**The relation.** A closed cavity of volume $V_c$ lies against a polymer of volume $V_p$. Water passes between the two, and none leaves the pair. Both volumes are fixed. The pair is in equilibrium at absolute temperature $T_1$ and again at $T_2$, with no liquid present in either state. The water vapour pressures in the cavity are then related by

$$p_2=p_1\,\frac{\dfrac{V_c}{RT_1}+S_1V_p}{\dfrac{V_c}{RT_2}+S_2V_p}.\tag{1}$$

Here $S_i=S(T_i)$ is the solubility, defined by $c=Sp$, where $c$ is the amount of dissolved water per volume of polymer.

**On "$p$".** This is the partial pressure of water. Trapped dry gas adds its own share to the load on the cavity walls. If that gas is ideal and does not dissolve, its share grows by the factor $T_2/T_1$, since its amount and volume are fixed.

**On "$S$".** The two terms in each sum must have the same unit. With $c$ in mol m⁻³, $S$ is in mol m⁻³ Pa⁻¹, and both $V_c/(RT)$ and $SV_p$ are in mol Pa⁻¹. If the solubility is given by mass, $S_m=MS$ with molar mass $M$, the cavity term must be written $MV_c/(RT)$. The factor $M$ then cancels from the ratio.

## First derivation: a mole balance

**Step 1, the cavity.** The vapour is an ideal gas, so the cavity holds

$$n_c=\frac{pV_c}{RT}.$$

**Step 2, the polymer.** At equilibrium the dissolved water has one chemical potential throughout the polymer, equal to that of the vapour. In a homogeneous polymer the concentration is therefore uniform. Henry's law gives $c=S(T)p$, and the polymer holds

$$n_p=S(T)\,p\,V_p.$$

**Step 3, the sum.** Both amounts are proportional to the same pressure:

$$n=n_c+n_p=p\,G(T),\qquad G(T)=\frac{V_c}{RT}+S(T)V_p.\tag{2}$$

The function $G$ is the storage capacity of the pair, in moles per pascal.

**Step 4, the heating.** Heat enters the pair, but water does not. The amount $n$ is therefore the same in both states:

$$p_1G(T_1)=n=p_2G(T_2).$$

Since $G(T_2)>0$, division gives equation (1).

**Why the heating path drops out.** Equation (2) contains the current temperature and the total amount, but no rate. Two heating profiles with the same $n$ and the same final $T_2$ thus give the same equilibrium $p_2$. 

**If the first state is not an equilibrium.** A partly soaked polymer has no single $p_1$. The last step still holds with the total amount itself, $p_2=n/G(T_2)$, where $n$ is the vapour amount plus the integral of $c$ over the polymer.

## Second derivation: counting the states of the molecules

This route starts from $N$ independent water molecules. It takes neither the gas law nor Henry's law as a premise.

**Step 1, one molecule.** Let $\varphi_c(T)$ be the partition function of one molecule per unit volume of cavity, and $\varphi_p(T)$ the same quantity per unit volume of polymer. Energies in both are measured from one common zero. A molecule then has total weight $V_c\varphi_c$ in the cavity and $V_p\varphi_p$ in the polymer.

**Step 2, all molecules.** In the classical, dilute regime, the weight for $N_p$ molecules in the polymer and $N-N_p$ in the cavity is

$$\frac{(V_c\varphi_c)^{N-N_p}}{(N-N_p)!}\,\frac{(V_p\varphi_p)^{N_p}}{N_p!}.$$

The binomial theorem sums these weights over $N_p$ from 0 to $N$:

$$Z=\frac{(V_c\varphi_c+V_p\varphi_p)^N}{N!}.$$

The bare polymer contributes a further factor that does not depend on $V_c$, so it drops out of the next step.

**Step 3, the pressure.** Imagine a small reversible displacement of a cavity wall at fixed $T$, $N$ and $V_p$. The free energy $F=-k_BT\ln Z$ gives the pressure on that wall:

$$p=-\frac{\partial F}{\partial V_c}=\frac{Nk_BT\,\varphi_c}{V_c\varphi_c+V_p\varphi_p}.\tag{3}$$

The displacement is a device for finding the force. The cavity volume in the two end states remains $V_c$.

**Step 4, the solubility.** The same weights give the mean number of dissolved molecules:

$$\langle N_p\rangle=N\,\frac{V_p\varphi_p}{V_c\varphi_c+V_p\varphi_p}.$$

Divide by $N_AV_p$ to obtain $c$, then by equation (3). With $R=N_Ak_B$,

$$S=\frac{c}{p}=\frac{1}{RT}\,\frac{\varphi_p}{\varphi_c}.$$

The right side depends on temperature alone. Henry's law is thus a result of this route.

**Step 5, the two temperatures.** Put $\varphi_p/\varphi_c=RTS$ into equation (3):

$$p=\frac{Nk_BT}{V_c+RTS\,V_p}=\frac{N/N_A}{V_c/(RT)+SV_p}.$$

The number $N$ is common to both states. The ratio of this expression at $T_2$ to its value at $T_1$ is equation (1).

## Comments on the limits

**On "large reservoir".** Two limits follow from equation (1). Without polymer, $V_p\to0$, the pressure is that of a sealed gas. With unlimited polymer, $V_p\to\infty$, the solubilities set it:

$$p_{\rm gas}=p_1\frac{T_2}{T_1},\qquad p_\infty=p_1\frac{S_1}{S_2}.$$

Now write the numerator of equation (1) in terms of these pressures. Since $p_1V_c/(RT_1)=p_{\rm gas}V_c/(RT_2)$ and $p_1S_1V_p=p_\infty S_2V_p$,

$$p_2=w\,p_{\rm gas}+(1-w)\,p_\infty,\qquad w=\frac{V_c}{V_c+K_2V_p},\tag{4}$$

with the dimensionless partition coefficient $K_i=RT_iS_i$. By equation (2), $w$ is the fraction of the water that resides in the cavity at $T_2$. The actual pressure is therefore a weighted mean of the two limits. Division of equation (1) by $p_\infty$ gives

$$\frac{p_2}{p_\infty}=\frac{1+V_c/(K_1V_p)}{1+V_c/(K_2V_p)}.$$

The reservoir is large when both $K_1V_p\gg V_c$ and $K_2V_p\gg V_c$, so the volume ratio alone does not decide the matter.

**On "relative humidity times saturation pressure".** Let $r=p_1/p_{\rm sat}(T_1)$ be the relative humidity of the first state, and let $C_{\rm sat}(T)=S(T)\,p_{\rm sat}(T)$. Then

$$p_\infty=r\,p_{\rm sat}(T_2)\,\frac{C_{\rm sat}(T_1)}{C_{\rm sat}(T_2)}.$$

If $C_{\rm sat}$ is the same at both temperatures, $p_\infty=r\,p_{\rm sat}(T_2)$. The large reservoir then carries its relative humidity, not its vapour pressure, from one temperature to the other.

**On "no liquid".** The value from equation (1) must satisfy $p_2\le p_{\rm sat}(T_2)$. For constant $C_{\rm sat}$, equation (1) becomes

$$\frac{p_2}{p_{\rm sat}(T_2)}=r\,\frac{V_c\,p_{\rm sat}(T_1)/(RT_1)+C_{\rm sat}V_p}{V_c\,p_{\rm sat}(T_2)/(RT_2)+C_{\rm sat}V_p}.$$

The fraction is below 1 if $p_{\rm sat}/T$ has risen between $T_1$ and $T_2$. For an ideal vapour and a liquid of neglected molar volume, the Clausius–Clapeyron equation gives

$$\frac{d}{dT}\ln\frac{p_{\rm sat}}{T}=\frac1T\left(\frac{L}{RT}-1\right),$$

where $L$ is the molar enthalpy of vaporisation. Heating with $L>RT$ throughout therefore lowers the relative humidity in the cavity, and a first state with $r<1$ leads to a final state without liquid.

**If the test fails.** A fall of $C_{\rm sat}$ on heating can push the value from equation (1) above saturation. The cavity pressure is then $p_{\rm sat}(T_2)$. With the volume of the liquid neglected, the balance leaves

$$n_{\rm liq}=\bigl[p_2-p_{\rm sat}(T_2)\bigr]\,G(T_2)$$

as condensate, where $p_2$ is the value that equation (1) returned.

**If the cavity opens during heating.** Equation (1) counts vapour that was in the cavity at $T_1$. An interface that was still bonded at $T_1$ held none, so the term $V_c/(RT_1)$ leaves the numerator while the denominator stays. In the notation of equation (4), the pressure becomes $(1-w)\,p_\infty$.

## A gap under an underfilled die

**The model.** A delaminated gap of height 10 µm lies between a die and its underfill. The underfill layer has an assumed thickness of 50 µm and covers the same area as the gap. Die, substrate and edges are taken as impermeable during heating. The common area cancels, so $V_p/V_c$ is the ratio of thickness to height. The first state is a soak at 85 °C and relative humidity 0.6, and the second is reflow at 240 °C.

The moisture is a model vapour with an assumed saturation pressure of 60 kPa at the soak temperature and an assumed constant $L$ of 40 kJ/mol. The underfill has an assumed constant $C_{\rm sat}$ of 500 mol m⁻³. All pressures below are results of this model.

**The saturation pressure.** Integration of the Clausius–Clapeyron equation gives

$$p_{\rm sat}(T_2)=p_{\rm sat}(T_1)\exp\left[\frac LR\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

which is 3.47 MPa at reflow. The product $RT_2$ is 4.27 kJ/mol, less than $L$, so the condition for a cavity without liquid is met.

**The pressure.** The soak sets $p_1$ to 36 kPa. The partition coefficient falls from 24.8 at soak to 0.615 at reflow. Equation (1) gives $p_2$ = 1.58 MPa. The large-reservoir limit is 2.08 MPa, and a sealed gas without polymer would reach 51.6 kPa.

**The ledger.** The amounts per area show where the water is:

| State | Cavity, mol m⁻² | Underfill, mol m⁻² | Sum, mol m⁻² |
|---|---|---|---|
| Soak | 1.21 × 10⁻⁴ | 0.0150 | 0.0151 |
| Reflow | 0.00371 | 0.0114 | 0.0151 |

The vapour in the cavity grows by a factor of 30.7, and the underfill supplies the increase. This loss from the underfill is what holds $p_2$ below $p_\infty$.

The cavity water vapour pressure $p_2$ at reflow is plotted against the underfill thickness for a gap height of 10 µm, a soak at 85 °C and relative humidity 0.6, and reflow at 240 °C, with the vapour parameters and $C_{\rm sat}$ of the model held fixed. It rises from near the sealed-gas value $p_{\rm gas}$ for a very thin underfill towards the large-reservoir limit $p_\infty$ for a thick one.

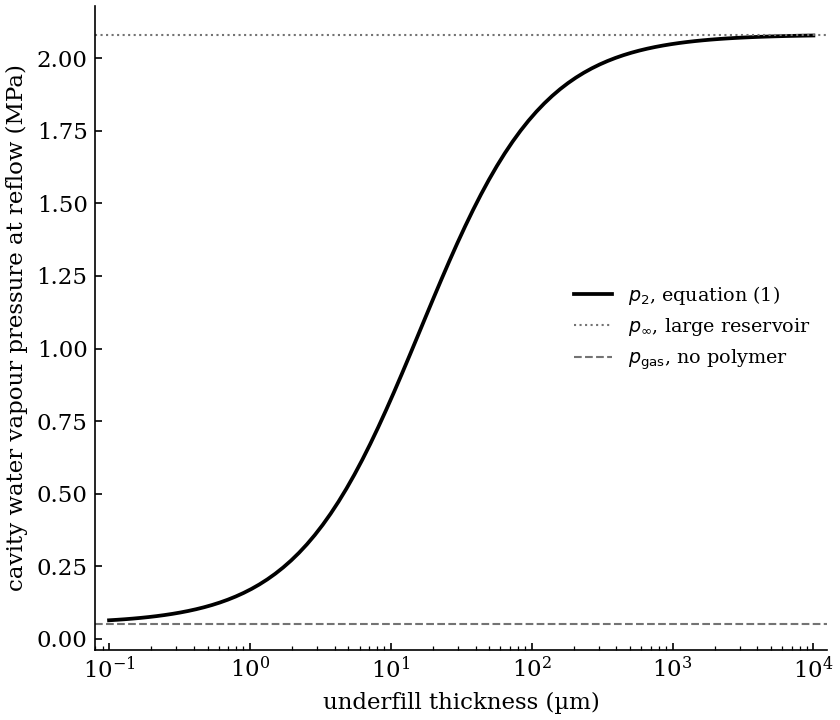

**A gap that opens on the way.** If the same gap forms after the soak, the pressure is 1.57 MPa. The difference from $p_2$ is $w\,p_{\rm gas}$, or 12.7 kPa.

**How thick is "large"?** Require $p_2=f\,p_\infty$ with $K_2/K_1<f<1$. Equation (1) then gives

$$\frac{V_p}{V_c}=\frac{f/K_2-1/K_1}{1-f}.$$

For $f$ = 0.9 the model needs 142 µm of underfill. Two further assumed thicknesses show the trend at the same gap height:

| Underfill, µm | Fraction $w$ in cavity | $p_2$, MPa | $p_2/p_\infty$ |
|---|---|---|---|
| 10 | 0.619 | 0.825 | 0.396 |
| 50 | 0.245 | 1.58 | 0.761 |
| 250 | 0.0611 | 1.96 | 0.940 |

## What each route assumes

**Common to both.** The amount of water is conserved, the volumes $V_c$ and $V_p$ are fixed, and each end state is an equilibrium without liquid. The water neither reacts nor adsorbs in a separate layer on the cavity walls, since either would add a third term to the balance.

**The mole balance.** It takes the ideal gas law and Henry's law as premises. The solubility must be a function of temperature alone, the same function in both states. No molecular picture of the dissolved water is needed.

**The count of states.** It assumes classical, independent molecules in both regions. Dissolved molecules neither compete for sites nor alter the polymer, so $\varphi_p$ does not depend on their number. The polymer is homogeneous, which makes the weight proportional to $V_p$. From these premises the route derives the two laws that the mole balance takes as given.

**The added premises.** Equation (1) needs no constant $C_{\rm sat}$ and no saturation curve for its algebra. Constant $C_{\rm sat}$ enters with the form $r\,p_{\rm sat}(T_2)$, and the saturation curve enters with the test for liquid.